Chain-to-chain composition variance of a resist copolymer (Stockmayer)

1. Statement

A binary copolymer is grown from monomers 1 and 2 under four premises.

(a) Terminal model. A chain whose last unit is i adds monomer j irreversibly at the rate kᵢⱼ[Mⱼ], where [Mⱼ] is the concentration of monomer j. The reactivity ratios r₁ = k₁₁/k₁₂ and r₂ = k₂₂/k₂₁ are positive and finite.

(b) Constant feed. The mole fractions f₁ and f₂ = 1 − f₁ of the unreacted monomers are nonzero and stay constant while the chains are made.

(c) Fixed length. Each chain has N units, and the end of growth does not select among sequences.

(d) Stationary start. The first unit is of kind 1 with probability F₁ and of kind 2 with probability F₂ = 1 − F₁, where F₁ and F₂ are the stationary mole fractions of the two units in the polymer.

A chain with n units of kind 1 has the composition x = n/N. Angle brackets denote an average in which every chain has the same weight. The mean composition is ⟨x⟩ = F₁, and the chain-to-chain variance is σ² = ⟨(x − F₁)²⟩. Let Pᵢⱼ be the probability that a unit i is followed by a unit j.

As N grows, the distribution of x becomes Gaussian and the ratio σ²/σ∞² tends to 1, where σ∞² is Stockmayer's variance

σ∞² = F₁F₂K/N,  (1)

K = (1 + L)/(1 − L) = √[1 − 4F₁F₂(1 − r₁r₂)],  L = P₁₁ + P₂₂ − 1.  (2)

The number L is the memory of the sequence. At any length N ≥ 1 the variance is

σ² = F₁F₂ [K/N + (1 − K²)(1 − Lᴺ)/(2N²)].  (3)

Division of (3) by (1) gives

σ²/σ∞² = 1 + (N₀/N)(1 − Lᴺ),  N₀ = (1/K − K)/2.  (4)

A copolymer is called nearly alternating when P₁₁ and P₂₂ are both much smaller than 1. Then L is close to −1, K is small, and the length N₀ that controls the approach to (1) is large.

2. The two-state model

By premise (a) the state of a growing chain is the kind of its last unit, so the model has two states. The probability of each addition is its rate divided by the sum of the two competing rates:

P₁₁ = r₁f₁/(r₁f₁ + f₂),  P₁₂ = f₂/(r₁f₁ + f₂),
P₂₁ = f₁/(f₁ + r₂f₂),  P₂₂ = r₂f₂/(f₁ + r₂f₂).  (5)

By premise (b) these probabilities are the same at every step. The sequence is therefore a Markov chain with the transition matrix P = (Pᵢⱼ), in which the row index is the earlier unit and each row sums to 1.

The row vector (F₁, F₂) is stationary when multiplication by P leaves it unchanged. This requires F₁P₁₂ = F₂P₂₁, and so

F₁ = P₂₁/(P₁₂ + P₂₁) = (r₁f₁² + f₁f₂)/(r₁f₁² + 2f₁f₂ + r₂f₂²),  (6)

which is the Mayo–Lewis equation. With premise (d), every position along the chain holds a unit 1 with probability F₁, and hence ⟨x⟩ = F₁.

Because its rows sum to 1, P has the eigenvalue 1. Its trace is P₁₁ + P₂₂, so the other eigenvalue is L, and det P = L. Each Pᵢⱼ lies strictly between 0 and 1, which gives −1 < L < 1. Since P₁₂ + P₂₁ = 1 − L, equation (6) lets all four probabilities be written in terms of the composition and the memory:

P₁₁ = F₁ + F₂L,  P₁₂ = F₂(1 − L),
P₂₁ = F₁(1 − L),  P₂₂ = F₂ + F₁L.  (7)

For L = 0 the two rows are equal, and successive units are independent. For L < 0 a unit is followed by one of its own kind less often than in an independent sequence of the same composition.

3. Chains of two and three units

The dimer is the shortest chain on which the memory can act. Its four sequences have these probabilities:

n = 2, sequence 11: F₁P₁₁
n = 1, sequences 12 and 21: F₁P₁₂ + F₂P₂₁ = 2F₁P₁₂
n = 0, sequence 22: F₂P₂₂

The second moment is ⟨n²⟩ = 4F₁P₁₁ + 2F₁P₁₂ = 2F₁(1 + P₁₁). Subtracting ⟨n⟩² = 4F₁² and inserting (7) leaves 2F₁F₂(1 + L). Division by N² = 4 gives

σ² = F₁F₂(1 + L)/2  for N = 2.  (8)

The trimer has eight sequences. With wₙ the probability of finding n units of kind 1, and with F₁P₁₂ = F₂P₂₁, they group as follows:

sequence 111: w₃ = F₁P₁₁²
sequences 112, 211 and 121: w₂ = F₁P₁₂(2P₁₁ + P₂₁)
sequences 221, 122 and 212: w₁ = F₂P₂₁(2P₂₂ + P₁₂)
sequence 222: w₀ = F₂P₂₂²

The factorial moment is

⟨n(n − 1)⟩ = 6w₃ + 2w₂ = 2F₁(2P₁₁ + P₁₁² + P₁₂P₂₁).

Equation (7) gives P₁₁² + P₁₂P₂₁ = F₁ + F₂L², so this moment equals 6F₁² + 2F₁F₂(2L + L²). Adding ⟨n⟩ = 3F₁, subtracting ⟨n⟩² = 9F₁² and dividing by 9 gives

σ² = F₁F₂(3 + 4L + 2L²)/9  for N = 3.  (9)

4. Proof for any length

Let θᵢ be 1 if the unit at position i is of kind 1 and 0 otherwise, so that n = θ₁ + θ₂ + … summed over all N positions. Let Π be the matrix whose two rows both equal (F₁, F₂), and let I be the unit matrix. Equation (7) reads P = Π + L(I − Π). Since Π² = Π and Π(I − Π) = (I − Π)Π = 0, the powers of P are

Pᵐ = Π + Lᵐ(I − Π).

Two positions m steps apart both hold a unit 1 with probability F₁(Pᵐ)₁₁ = F₁(F₁ + F₂Lᵐ). Their covariance is therefore

⟨θᵢθᵢ₊ₘ⟩ − F₁² = F₁F₂Lᵐ.  (10)

The variance of n is the sum of the covariances over all ordered pairs of positions. There are N pairs with m = 0 and 2(N − m) pairs at each distance m from 1 to N − 1, so

N²σ² = F₁F₂(N + 2S),  S = Σ (N − m)Lᵐ,  (11)

with the sum running from m = 1 to N − 1. For N = 2 the factor N + 2S is 2 + 2L, and for N = 3 it is 3 + 4L + 2L², in agreement with the direct counts (8) and (9).

Subtracting LS from S leaves a geometric series:

(1 − L)S = NL − (L + L² + … + Lᴺ) = NL − L(1 − Lᴺ)/(1 − L).

It follows that

N + 2S = N(1 + L)/(1 − L) − 2L(1 − Lᴺ)/(1 − L)².  (12)

The coefficient of N is K. From K = (1 + L)/(1 − L) one also has

1 − K² = −4L/(1 − L)²,  (13)

so the last term of (12), including its sign, is (1 − K²)(1 − Lᴺ)/2. Inserting this into (11) proves (3). Because |L| < 1, the factor 1 − Lᴺ lies between 0 and 2, and the ratio (4) tends to 1 as N grows. This proves (1).

5. The factor K in terms of the reactivity ratios

The feed cancels from the following combination of the probabilities (5):

P₁₁P₂₂/(P₁₂P₂₁) = r₁r₂.

Now P₁₁P₂₂ − P₁₂P₂₁ = det P = L, and (7) gives P₁₂P₂₁ = F₁F₂(1 − L)². Hence

1 − r₁r₂ = −L/[F₁F₂(1 − L)²].  (14)

Comparison with (13) shows that 1 − K² = 4F₁F₂(1 − r₁r₂). Since K is positive for |L| < 1, the positive root applies, and (2) is proved.

By (13) and (14), the conditions r₁r₂ < 1, L < 0 and K < 1 are equivalent. Under them, 4F₁F₂ ≤ 1 implies K ≥ √(r₁r₂), with equality at F₁ = 1/2. By (6), this composition is obtained from the feed f₁/f₂ = √(r₂/r₁).

6. The Gaussian limit

Let u be the row vector of probabilities for the first unit, v the column vector with both entries 1, and D the diagonal matrix with entries eˢ and 1. Each unit of kind 1 contributes a factor eˢ to the product

G(s) = ⟨exp(sn)⟩ = u D (PD)ᴺ⁻¹ v.

The matrix PD has trace P₁₁eˢ + P₂₂ and determinant Leˢ, so its eigenvalues satisfy

λ² − (P₁₁eˢ + P₂₂)λ + Leˢ = 0.  (15)

At s = 0 the roots are λ₊ = 1 and λ₋ = L. Near s = 0 they are distinct and analytic in s, with |λ₋| < |λ₊|, and

G(s) = A(s)λ₊ᴺ⁻¹ + B(s)λ₋ᴺ⁻¹.

The amplitudes do not depend on N, and Pv = v gives A(0) = 1 and B(0) = 0. Thus ln G equals N ln λ₊ plus a remainder that stays bounded, together with its derivatives at s = 0, as N grows.

Differentiating (15) once and twice at s = 0 and using (7) gives

λ₊′ = F₁,  λ₊″ = F₁ + 2F₁F₂L/(1 − L).

The second derivative of ln λ₊ is λ₊″ − (λ₊′)² = F₁F₂K, so

ln λ₊ = F₁s + F₁F₂Ks²/2 + O(s³).  (16)

For the scaled deviation z = √N (x − F₁), the choice s = t/√N in (16) gives

ln⟨exp(tz)⟩ → F₁F₂Kt²/2.

By the continuity theorem for moment generating functions, z tends in distribution to a Gaussian with mean 0 and variance F₁F₂K. The vector u enters A and B but not λ₊. The long-chain law (1) and the Gaussian limit therefore hold under premises (a) to (c) for any first unit, while (3) was derived with premise (d) as well.

7. Near alternation

Let n₁₁ and n₂₂ count the neighbouring pairs 11 and 22 in a chain, and let q be the number of its two end positions that hold a unit 1, for N ≥ 2. Counting the units of kind 1 over all N − 1 neighbouring pairs counts each inner unit twice and each end unit once. This gives

2n − N = (n₁₁ − n₂₂) + (q − 1).  (17)

A chain thus departs from the composition 1/2 through its like pairs and through its ends.

Strict alternation is the limit P₁₁ = P₂₂ = 0, in which F₁ = 1/2, L = −1 and K = 0. There are no like pairs, and (1) vanishes. A chain of even length has q = 1 and x = 1/2. A chain of odd length has q = 0 or q = 2 with equal probability, so x = (1 ± 1/N)/2. The variance is 0 for even N and 1/(4N²) for odd N, and the second term of (3) takes these same two values. In this limit the whole variance comes from the chain ends.

For −1 < L < 0 the length N₀ is positive, and (4) gives

0 < σ²/σ∞² − 1 < 2N₀/N.  (18)

The long-chain formula then underestimates the variance at every finite length, and N ≫ N₀ is sufficient for the relative error to be small. The factor 1 − Lᴺ is below 1 for even N and above 1 for odd N.

8. Numbers for a maleic anhydride/norbornene model

Let monomer 1 stand for maleic anhydride and monomer 2 for norbornene. Near alternation is imposed through the assumed ratios r₁ = 0.01 and r₂ = 0.04, so the following results are those of the model. The feed is f₁ = 0.5. Equations (5), (6), (2) and (4) give

P₁₁ = 0.00990,  P₂₂ = 0.0385,  F₁ = 0.4927,
L = −0.9516,  K = 0.0248,  N₀ = 20.2.

The square-root form of (2) gives K = 0.0248 as well.

The dimer has n = 0, 1 and 2 with the probabilities 0.0195, 0.9756 and 0.00488. The variance of x computed from these three probabilities is 0.00604, and (3) gives 0.00604. The trimer has w₀ = 7.50 × 10⁻⁴, w₁ = 0.520, w₂ = 0.479 and w₃ = 4.83 × 10⁻⁵. Its directly computed variance is 0.0279, and (3) gives 0.0279.

The table compares the two-state solution (3) with the long-chain statement (1). Its last column is the standard deviation √(F₁F₂/N) of independent units with the same mean composition. All standard deviations are in mole percent.

N | σ from (3) | σ∞ from (1) | σ²/σ∞² | independent units
2 | 7.77 | 5.56 | 1.95 | 35.4
3 | 16.7 | 4.54 | 13.5 | 28.9
20 | 2.25 | 1.76 | 1.63 | 11.2
21 | 2.60 | 1.72 | 2.30 | 10.9
100 | 0.862 | 0.787 | 1.20 | 5.00
1000 | 0.251 | 0.249 | 1.02 | 1.58

Chains of 21 units have a larger variance than chains of 20 units, because Lᴺ changes sign between the two lengths. At N = 100 the variance exceeds (1) by 20.0 %, and at N = 1000 by 2.02 %. By (18), a length of at least 404 units is sufficient to keep the relative excess below 0.1. In the long-chain limit the standard deviation of the composition is √K = 0.157 times that of independent units with the same mean composition and length.

How long must a nearly alternating chain be before the long-chain formula (1) becomes accurate? The plot shows the relative excess σ²/σ∞² − 1 from (4) for r₁ = 0.01, r₂ = 0.04 and f₁ = 0.5, with the odd and the even lengths each joined by a smooth curve, together with the bound 2N₀/N of (18). The two branches lie far apart for short chains and merge into N₀/N once |L|ᴺ is small, so the excess falls to the tolerance of 0.1 near N = 202, about half the length that the bound requires.

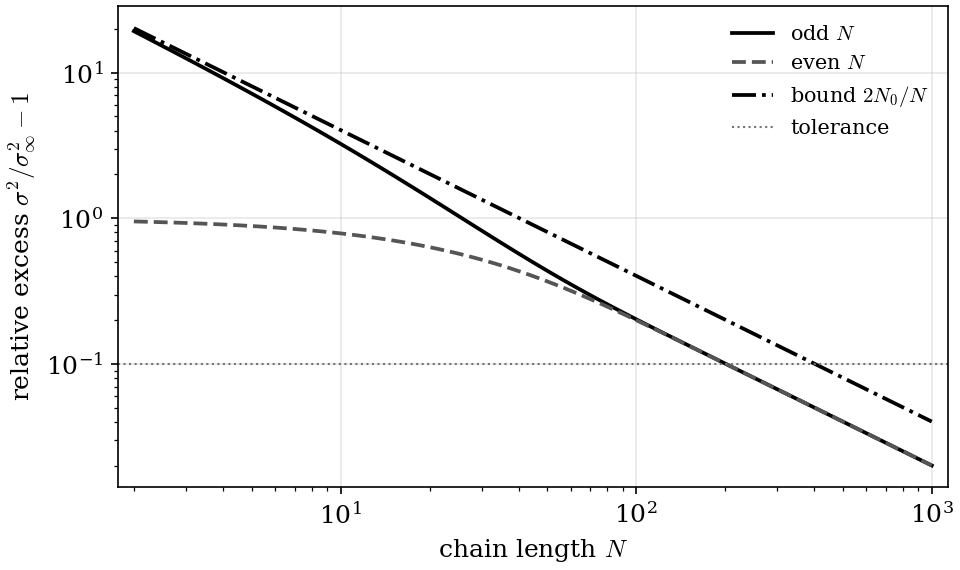

